Dear Clara,

A CISD energy comes with a second number, the coefficient c₀ of the Hartree-Fock determinant, and the two together give an estimate of the energy that the missing quadruple excitations would add. The estimate is the Langhoff-Davidson correction, ΔE_Q = (1 − c₀²) E_corr. The six problems below derive it from fourth-order perturbation theory, test it on separated H₂ molecules and apply it to a model CISD result for H₂O.

Conventions. Determinants are real and orthonormal. Φ₀ is a non-degenerate closed-shell Hartree-Fock determinant built from canonical orbitals. S, D, T and Q label single, double, triple and quadruple excitations from it. CID keeps Φ₀ and D, CISD adds S, and full CI keeps every determinant of the chosen orbital basis. E_corr is the CI energy minus the Hartree-Fock energy, so it is negative. A correction is added to the CI energy. Eh is the hartree.

PROBLEM 1. Where the fourth-order energy comes from

Write H = H₀ + λV, with H₀ diagonal in the determinants and λ = 1 at the end. Find the fourth-order energy, and find which part of it CISD lacks.

Solution. Let ω_X be the H₀ energy of determinant X minus that of Φ₀, assumed positive. Let W be V minus its expectation value in Φ₀. The Hartree-Fock energy is then the zero of energy, and the corrections start at second order. With ε₀ the H₀ energy of Φ₀, and with every correction Ψₙ orthogonal to Φ₀, the order-by-order equations are

(H₀ − ε₀)Ψ₁ + WΦ₀ = 0
(H₀ − ε₀)Ψ₂ + WΨ₁ = E₂Φ₀
(H₀ − ε₀)Ψ₃ + WΨ₂ = E₂Ψ₁ + E₃Φ₀

Brillouin's theorem removes the singles from Ψ₁, and a two-body operator cannot reach triples or higher from Φ₀. So Ψ₁ is a sum over doubles with coefficients

t_D = −W_D0/ω_D.

Its squared length and the second-order energy are

S₁ = Σ_D t_D²,  E₂ = Σ_D W_0D t_D = −Σ_D ω_D t_D².

Now project the third equation on Ψ₁. By the first equation, ⟨Ψ₁|H₀ − ε₀|Ψ₃⟩ = −⟨Φ₀|W|Ψ₃⟩ = −E₄. Hence

E₄ = ⟨Ψ₁|W|Ψ₂⟩ − E₂S₁.

The second equation gives the coefficient of X in Ψ₂ as −(Σ_D W_XD t_D)/ω_X. The first term of E₄ therefore splits by excitation class:

E₄ = E₄(S) + E₄(D) + E₄(T) + E₄(Q) − E₂S₁,
E₄(class) = −Σ_X (Σ_D W_XD t_D)²/ω_X, with X running over the class.

The sum stops at Q because W changes the excitation level by at most two.

CISD obeys the same equations with the rows T and Q deleted. Its E₂, E₃ and S₁ are those of full CI, and its fourth-order energy is

E₄(CISD) = E₄(S) + E₄(D) − E₂S₁.

The missing part is E₄(T) + E₄(Q). The term −E₂S₁ is positive and stays in the CISD energy. For N identical molecules far apart, E₂ and S₁ each grow as N, so this term grows as N². An energy that is to be additive over separated molecules needs something to cancel it.

PROBLEM 2. The quadruples supply the cancellation

Take N separated electron pairs. Pair A has one double excitation, with coupling K_A to the reference and excitation energy ω_A. Put the whole diagonal of H into H₀. Compute E₄(Q) and compare it with E₂S₁.

Solution. The first-order coefficients are t_A = −K_A/ω_A. A quadruple AB has both pairs excited. It lies at ω_A + ω_B because the pairs do not interact. It is reached from A by exciting B, with coupling K_B, and from B by exciting A, with coupling K_A. Hence

E₄(Q) = −Σ_{A<B} (K_B t_A + K_A t_B)²/(ω_A + ω_B).

Insert K_A = −ω_A t_A. The bracket becomes −t_A t_B (ω_A + ω_B), one power of the denominator cancels, and

E₄(Q) = −Σ_{A<B} (ω_A + ω_B) t_A² t_B².

The product of E₂ and S₁ is a double sum without restriction:

E₂S₁ = −Σ_A Σ_B ω_A t_A² t_B² = −Σ_{A<B} (ω_A + ω_B) t_A² t_B² − Σ_A ω_A t_A⁴.

Comparing the two lines gives

E₄(Q) = E₂S₁ + L,  L = Σ_A ω_A t_A⁴.

In the full fourth-order energy, −E₂S₁ cancels against the E₂S₁ inside E₄(Q). What survives is L, a sum with one term per pair, and it is additive. Its origin is the exclusion principle: the product E₂S₁ contains terms in which the same pair is excited twice, and no such quadruple exists.

PROBLEM 3. From perturbation theory to c₀

Turn the cancelling term into a correction that needs nothing beyond the output of a CISD calculation.

Solution. For a general closed-shell molecule in Møller-Plesset partitioning, the linked-cluster theorem gives the same structure, E₄(Q) = E₂S₁ + L. Here L is the linked remainder, which is additive over separated molecules. At fourth order, the correction drops L, so that

ΔE_Q ≈ E₂S₁.

The triples term E₄(T) is left out as well, since the aim is the quadruples.

Next, express S₁ through c₀. Before normalisation the CISD function is Φ₀ + λΨ₁ + λ²Ψ₂ + …, with Ψ₂ restricted to singles and doubles. Its squared length is 1 + λ²S₁ + O(λ³). In the normalised function c₀² is the inverse of that length, so

1 − c₀² = λ²S₁ + O(λ³).

The singles first appear in Ψ₂, so their weight is of order λ⁴ and does not touch this leading term. The correlation energy is E_corr = λ²E₂ + O(λ³). Multiplying the two,

(1 − c₀²) E_corr = λ⁴E₂S₁ + O(λ⁵).

At λ = 1 this is the Langhoff-Davidson correction:

ΔE_Q = (1 − c₀²) E_corr.

Both factors come from the same CISD (or CID) calculation. Dividing the result by c₀² changes it from order λ⁶ onward, so the form (1 − c₀²)E_corr/c₀² has the same fourth-order content.

PROBLEM 4. N hydrogen molecules: the energies in closed form

Place N molecules of H₂ at infinite separation, each with one bonding and one antibonding orbital. On each molecule the doubly excited determinant lies 2Δ above the reference and couples to it with strength K. Find the CID energy, c₀² and the full CI energy.

Solution. Parity on each molecule decouples the determinants in which a molecule is singly excited, so CISD and CID coincide here. By symmetry the N doubles enter the ground state with equal coefficients. Their normalised sum couples to Φ₀ with strength √N K, and CID reduces to the 2 × 2 matrix

( 0      √N K )
( √N K   2Δ   )

The characteristic equation is E² − 2ΔE − NK² = 0. With R = √(Δ² + NK²), its lower root is

E_corr(CID) = Δ − R.

The ratio of the doubles coefficient to c₀ is E/(√N K), so c₀² = NK²/(NK² + E²). Using NK² = (R − Δ)(R + Δ) and E² = (R − Δ)²,

c₀² = (R + Δ)/(2R),  1 − c₀² = (R − Δ)/(2R).

In full CI the molecules are independent and their energies add. Each one contributes the N = 1 root:

E_corr(full) = N[Δ − √(Δ² + K²)].

PROBLEM 5. N hydrogen molecules: what is needed and what the correction gives

Compare ΔE_Q with the energy that CID lacks, first at leading order in K/Δ and then at a finite coupling.

Solution. The needed correction is E_corr(full) − E_corr(CID). Expanding the square roots,

E_corr(CID) = −NK²/(2Δ) + N²K⁴/(8Δ³) − …
E_corr(full) = −NK²/(2Δ) + NK⁴/(8Δ³) − …

so that

needed = −N(N − 1)K⁴/(8Δ³) + …

The Langhoff-Davidson correction follows from Problem 4:

ΔE_Q = (1 − c₀²)E_corr(CID) = −(R − Δ)²/(2R) = −N²K⁴/(8Δ³) + …

At leading order the correction has N² where N(N − 1) is needed. It overshoots by −NK⁴/(8Δ³), which is −L from Problem 2 with ω = 2Δ and t = −K/(2Δ). The error is the exclusion term that was dropped in Problem 3.

The case N = 1 shows this most plainly. Two electrons have no quadruple excitations, CID is already full CI in this basis, and the needed correction is zero. The formula still returns −K⁴/(8Δ³) at leading order.

The next order limits the word "overshoots". With x = K/Δ,

ΔE_Q − needed = Δ[−Nx⁴/8 + N(N² + 1)x⁶/16 + …].

The second term is positive and grows faster with N. The overshoot is thus a statement about fixed N and small x. The closed forms of Problem 4, at an assumed coupling x = 0.2, give the following values in thousandths of Δ:

N = 1:   needed 0,   ΔE_Q = −0.192
N = 2:   needed −0.377,   ΔE_Q = −0.740
N = 5:   needed −3.57,   ΔE_Q = −4.16
N = 10:   needed −14.8,   ΔE_Q = −14.2

In this model the correction is too large in magnitude for N = 1, 2 and 5, and too small for N = 10.

Dividing ΔE_Q by the needed correction extends this comparison to other couplings, and the figure shows the ratio against x = K/Δ with N held at 2, 5 and 10. At small x each curve starts near the leading-order ratio N/(N − 1), and it falls as x grows. The curve for N = 10 drops below 1 first and the one for N = 5 follows at stronger coupling, while the one for N = 2 stays above 1 over the whole range shown.

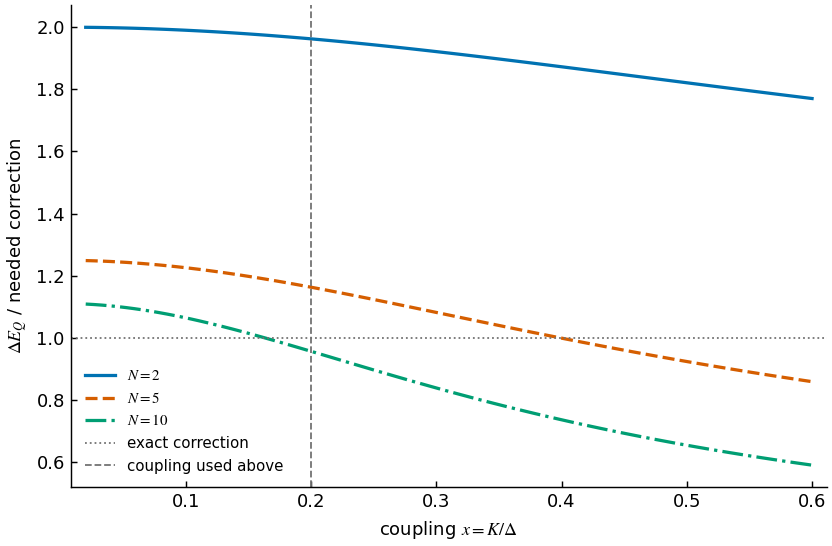

PROBLEM 6. A CISD calculation for H₂O at equilibrium

Suppose your CISD output for H₂O at its equilibrium geometry, with all ten electrons correlated, reads c₀ = 0.97 and E_corr = −0.2 Eh. Both numbers are assumed, so the results belong to this model output. Find the quadruples correction, its sensitivity to c₀, and an estimate of its error from a model of independent pairs.

Solution. (a) The correction. The weight outside the reference is 1 − c₀² = 0.0591. Hence

ΔE_Q = 0.0591 × (−0.2 Eh) = −11.8 mEh, or −0.322 eV.

The corrected correlation energy is −0.2118 Eh. The form divided by c₀² gives −12.6 mEh instead. The two forms agree through fourth order, so their difference is of higher order.

(b) Sensitivity. At fixed E_corr, a change δ in c₀ changes ΔE_Q by −2c₀δE_corr to first order. For an assumed rounding uncertainty of ±0.005 in c₀, the correction is uncertain by ±1.94 mEh. Take c₀ from the output with all its printed digits.

(c) The error. Replace the ten electrons by five identical, independent pairs of the kind in Problem 4, and choose Δ and K so that CID for the five pairs reproduces the assumed c₀ and E_corr. This is a model assumption about the pairs. From 1 − c₀² = (R − Δ)/(2R) and R − Δ = −E_corr,

R = −E_corr/[2(1 − c₀²)] = 1.69 Eh,
Δ = R + E_corr = 1.49 Eh,
K = √[(R² − Δ²)/5] = 0.357 Eh.

Full CI for the five pairs then gives 5[Δ − √(Δ² + K²)] = −0.2104 Eh. The needed correction is

needed = −10.4 mEh,

against ΔE_Q = −11.8 mEh. In the pair model the Langhoff-Davidson correction is too large in magnitude by 13 percent. The leading-order factor (N − 1)/N = 4/5 from Problem 5 would reduce ΔE_Q to −9.46 mEh, which is smaller in magnitude than the needed value. For this five-pair model, the needed correction lies between the leading-order estimate with the exclusion term and the Langhoff-Davidson value without it.

For your table, enter E(CISD) + (1 − c₀²)E_corr as the corrected energy, and list c₀ beside it so that the size of the correction can be checked.